# Mass-ratio criterion for closing acoustic–optical channels

At lowest order in the anharmonicity, a three-phonon channel can contribute to a thermal scattering rate only if its phonons can satisfy the conservation laws. For a diatomic chain, the mass ratio decides much of this before any scattering strength is computed. Two channels are treated here:

- **a + a → o**: two acoustic phonons merge into one optical phonon.
- **a + o → o**: an optical phonon absorbs an acoustic phonon and becomes another optical phonon.

The first test uses energy alone. The second adds crystal momentum.

## 1. Premises and conventions

1. The chain has lattice period $a$. Each cell holds one atom of mass $m$ and one of mass $M>m$. Neighbouring atoms are joined by equal harmonic springs $K$, and motion is along the chain.
2. Cubic anharmonicity is treated to lowest order with sharp phonon frequencies. Fermi's golden rule then requires, for a merger $1+2\to3$,

$$\omega_1+\omega_2=\omega_3,\qquad q_3=q_1+q_2+G,\qquad G=\frac{2\pi n}{a},$$

with integer $n$. All frequencies are positive, so the uniform translation at $\omega=0$ is excluded.

3. A channel is *closed* if no set of phonons meets both conditions, and *open* if some set does. A closed channel has zero rate at this order. An open channel has passed the conservation test; its matrix element is a separate matter.

The abbreviations are $r=M/m$ and $\theta=qa/2$.

## 2. The two branches

Let $u_n$ and $v_n$ be the displacements of the masses $m$ and $M$ in cell $n$. Newton's law gives

$$m\ddot u_n=K(v_n+v_{n-1}-2u_n),\qquad M\ddot v_n=K(u_{n+1}+u_n-2v_n).$$

Insert $u_n=Ue^{i(qna-\omega t)}$ and $v_n=Ve^{i(qna-\omega t)}$:

$$(2K-m\omega^2)U=K(1+e^{-iqa})V,\qquad (2K-M\omega^2)V=K(1+e^{iqa})U.$$

A nonzero solution needs a vanishing determinant. With $|1+e^{iqa}|^2=4\cos^2\theta$, this is

$$mM\omega^4-2K(m+M)\omega^2+(2K\sin\theta)^2=0.$$

Define

$$\Omega^2=2K\left(\frac1m+\frac1M\right),\qquad s=\frac{2\sqrt r}{1+r},\qquad g(\theta)=\frac{1-\sqrt{1-s^2\sin^2\theta}}{2}.$$

The quadratic formula then gives the acoustic and optical branches:

$$\omega_a^2=\Omega^2 g(\theta),\qquad \omega_o^2=\Omega^2[1-g(\theta)]. \tag{1}$$

As $\sin^2\theta$ rises from 0 to 1, $g$ rises from 0 to its value at the zone boundary. There $\sqrt{1-s^2}=(r-1)/(r+1)$, so $g=1/(1+r)$. The band edges follow:

| Edge | Frequency |
|---|---|
| acoustic top, $\omega_A$ | $\sqrt{2K/M}=\Omega/\sqrt{1+r}$ |
| optical bottom, $\omega_B$ | $\sqrt{2K/m}=\Omega\sqrt{r/(1+r)}$ |
| optical top | $\Omega=\sqrt{2K/m}\,\sqrt{1+m/M}$ |

## 3. The energy test

### Two acoustic phonons into one optical phonon

The largest available sum is $2\omega_A$, and the smallest required frequency is $\omega_B$. Energy conservation is impossible if

$$2\sqrt{\frac{2K}{M}}<\sqrt{\frac{2K}{m}}.$$

Both sides are positive, so squaring preserves the inequality:

$$\boxed{\frac Mm>4\quad\Rightarrow\quad \text{a + a → o is closed by energy alone.}}$$

For $M/m\le4$ the two frequency ranges meet, and energy alone does not close the channel.

### An acoustic phonon absorbed by an optical phonon

Here $\omega_a=\omega_o'-\omega_o$. A difference of two optical frequencies cannot exceed the optical bandwidth, so

$$\boxed{\omega_a\le\Delta=\sqrt{\frac{2K}{m}}\left[\sqrt{1+\frac mM}-1\right].} \tag{2}$$

Relative to the acoustic top, this window is

$$\frac{\Delta}{\omega_A}=\sqrt{1+r}-\sqrt r=\frac1{\sqrt{1+r}+\sqrt r}.$$

The fraction falls as $r$ grows. For $r>1$ it is below $\sqrt2-1$, so the upper part of the acoustic band is barred from this channel at every mass ratio.

These arguments use band edges and no wave vectors. They therefore also hold for a three-dimensional spectrum whose acoustic frequencies do not exceed $\omega_A$ and whose optical frequencies lie between $\omega_B$ and $\Omega$.

## 4. Crystal momentum in a + a → o

In the chain, the final phonon has $\theta_3=\theta_1+\theta_2+n\pi$. The shift $n\pi$ leaves $\sin^2\theta_3$ unchanged. Write $g_i=g(\theta_i)$.

**Step 1: bound $g$ by a chord.** Viewed as a function of $x=\sin^2\theta$, $g$ has second derivative

$$\frac{d^2g}{dx^2}=\frac{s^4}{8(1-s^2x)^{3/2}}>0.$$

It is convex and lies on or below the chord joining its end values 0 and $1/(1+r)$:

$$g(\theta)\le\frac{\sin^2\theta}{1+r}.$$

**Step 2: bound the angles.** Let $S=\theta_1+\theta_2$ and $D=\theta_1-\theta_2$. Double-angle formulas give

$$2\sin^2\theta_1+2\sin^2\theta_2+\sin^2S=3-2\cos S\cos D-\cos^2S.$$

Since $-\cos S\cos D\le|\cos S|$, the right side is at most

$$3+2|\cos S|-\cos^2S=4-(1-|\cos S|)^2\le4.$$

**Step 3: compare the two sides of energy conservation.** Steps 1 and 2 give $2g_1+2g_2+g_3\le4/(1+r)$. Because $(x+y)^2\le2x^2+2y^2$, it follows for $r>3$ that

$$\frac{(\omega_1+\omega_2)^2}{\Omega^2}\le2g_1+2g_2\le\frac4{1+r}-g_3<1-g_3=\frac{\omega_3^2}{\Omega^2}.$$

The two acoustic phonons fall short of the optical phonon that crystal momentum prescribes. The channel is closed.

**Step 4: show that it opens at $r\le3$.** Choose $\theta_1=\theta_2=\theta$ and consider the mismatch

$$F(\theta)=2\sqrt{g(\theta)}-\sqrt{1-g(2\theta)}. \tag{3}$$

It is continuous, with $F(0)=-1$ and $F(\pi/2)=2/\sqrt{1+r}-1\ge0$. A zero therefore exists with $\theta>0$, and it supplies an allowed process. For the chain,

$$\boxed{\text{a + a → o is open for }1<M/m\le3\text{ and closed for }M/m>3.}$$

The threshold of Section 3 comes from band edges alone. The lower threshold found here also uses the chain's dispersion. Two zone-boundary acoustic phonons add up to crystal momentum zero, where the optical phonon sits at the top of its band instead of the bottom.

The largest two-acoustic sum $2\omega_A$ is compared with the optical band edges $\omega_B$ and $\Omega$ in the figure, as functions of $M/m$ and in units of $\Omega$. The sum falls below the optical top at $M/m=3$, where crystal momentum closes the channel in the chain, and below the optical bottom at $M/m=4$, where energy alone closes it. Between these ratios the sum still lies within the optical band, although the chain has no allowed process.

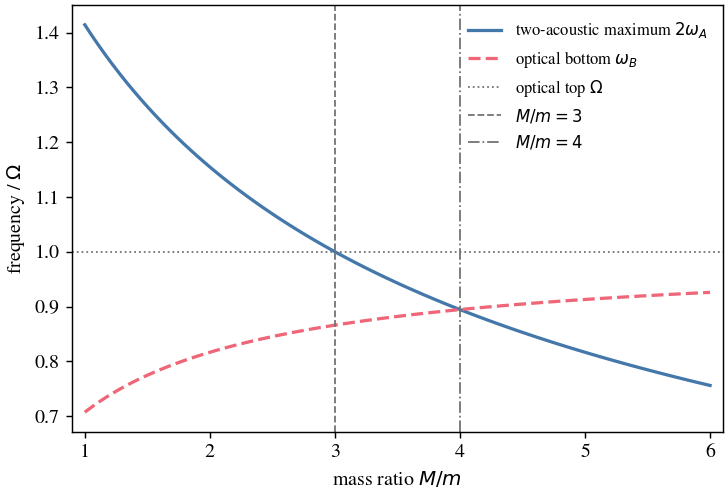

The reverse decay o → a + a obeys the same two equations, so it opens and closes at the same ratio.

## 5. Crystal momentum in a + o → o

Equation (1) allows an angle $\varphi$ to be defined by

$$\omega_a=\Omega\sin\varphi(\theta),\qquad \omega_o=\Omega\cos\varphi(\theta),\qquad \sin2\varphi=s|\sin\theta|.$$

The last relation follows from $g(1-g)=\frac14\,s^2\sin^2\theta$. For $r>1$, $g<1/2$, so $0\le\varphi<\pi/4$.

**Step 1: $\varphi$ is subadditive.** On $0\le\theta\le\pi$, $2\varphi=\arcsin(s\sin\theta)$ and

$$\frac{d^2(2\varphi)}{d\theta^2}=-\frac{s(1-s^2)\sin\theta}{(1-s^2\sin^2\theta)^{3/2}}\le0.$$

A concave function that vanishes at zero satisfies $\varphi(x+y)\le\varphi(x)+\varphi(y)$ for $x,y\ge0$ and $x+y\le\pi$. Since $\varphi$ is even and has period $\pi$, any angles can first be reduced to $0\le x,y\le\pi$. If $x+y>\pi$, the same inequality applied to $\pi-x$ and $\pi-y$ gives the result.

**Step 2: apply it to the process.** Let $\varphi$, $\varphi'$ and $\varphi_a$ belong to the initial optical, final optical and acoustic phonons. The initial wave vector is the final one minus the acoustic one, up to $G$. Hence $\varphi\le\varphi'+\varphi_a$.

**Step 3: compare frequencies.** Energy conservation would require $\cos\varphi'-\cos\varphi=\sin\varphi_a>0$, hence $\varphi'<\varphi$. But

$$\cos\varphi'-\cos\varphi=2\sin\frac{\varphi+\varphi'}2\sin\frac{\varphi-\varphi'}2<\sin(\varphi-\varphi')\le\sin\varphi_a.$$

The strict inequality holds because $(\varphi+\varphi')/2$ and $(\varphi-\varphi')/2$ add up to $\varphi<\pi/2$, so the sine of the first is smaller than the cosine of the second. The last inequality is Step 2.

The required equality is impossible. Thus **a + o → o is closed in the one-dimensional chain for every $M/m>1$**. The bound (2) remains a necessary condition for the three-dimensional spectra described in Section 3. The closure proof does not carry over to them, because it uses the chain's dispersion.

## 6. Numerical illustration: a chain with GaAs masses

Take $M=$ 74.9216 amu for As and $m=$ 69.723 amu for Ga. The ratio is $r=$ 1.07.

The equal-spring chain is an assumed model of GaAs. Its spring constant is fixed by setting the optical top $\Omega$ equal to the compiled LO frequency, 293 cm$^{-1}$ (Peng Han 2011, temperature not stated). Frequencies are quoted as wavenumbers $\omega/(2\pi c)$, with $c$ the speed of light.

| Model quantity | Value (cm$^{-1}$) |
|---|---|
| acoustic top $\omega_A$ | 203 |
| optical bottom $\omega_B$ | 211 |
| optical bandwidth $\Delta$ | 82.1 |
| largest two-acoustic sum $2\omega_A$ | 407 |

**a + a → o.** The ratio is below both thresholds, and $2\omega_A$ exceeds the optical top. Solving $F(\theta)=0$ from equation (3) gives an explicit process. Two acoustic phonons, each at $q=$ 0.479 $\pi/a$ and 107 cm$^{-1}$, merge into an optical phonon at 0.957 $\pi/a$ and 215 cm$^{-1}$. Both conservation laws are met, so the channel is open.

**a + o → o.** Energy conservation limits the acoustic phonon to at most 82.1 cm$^{-1}$, a fraction 0.404 of the acoustic top. Crystal momentum closes the rest of the channel in this chain. For a three-dimensional spectrum with the same band edges, the energy limit stands and the wave vectors must be checked with that spectrum's own dispersion.

In this model, the near-equal masses leave a + a → o in the list of channels whose scattering rates must be evaluated.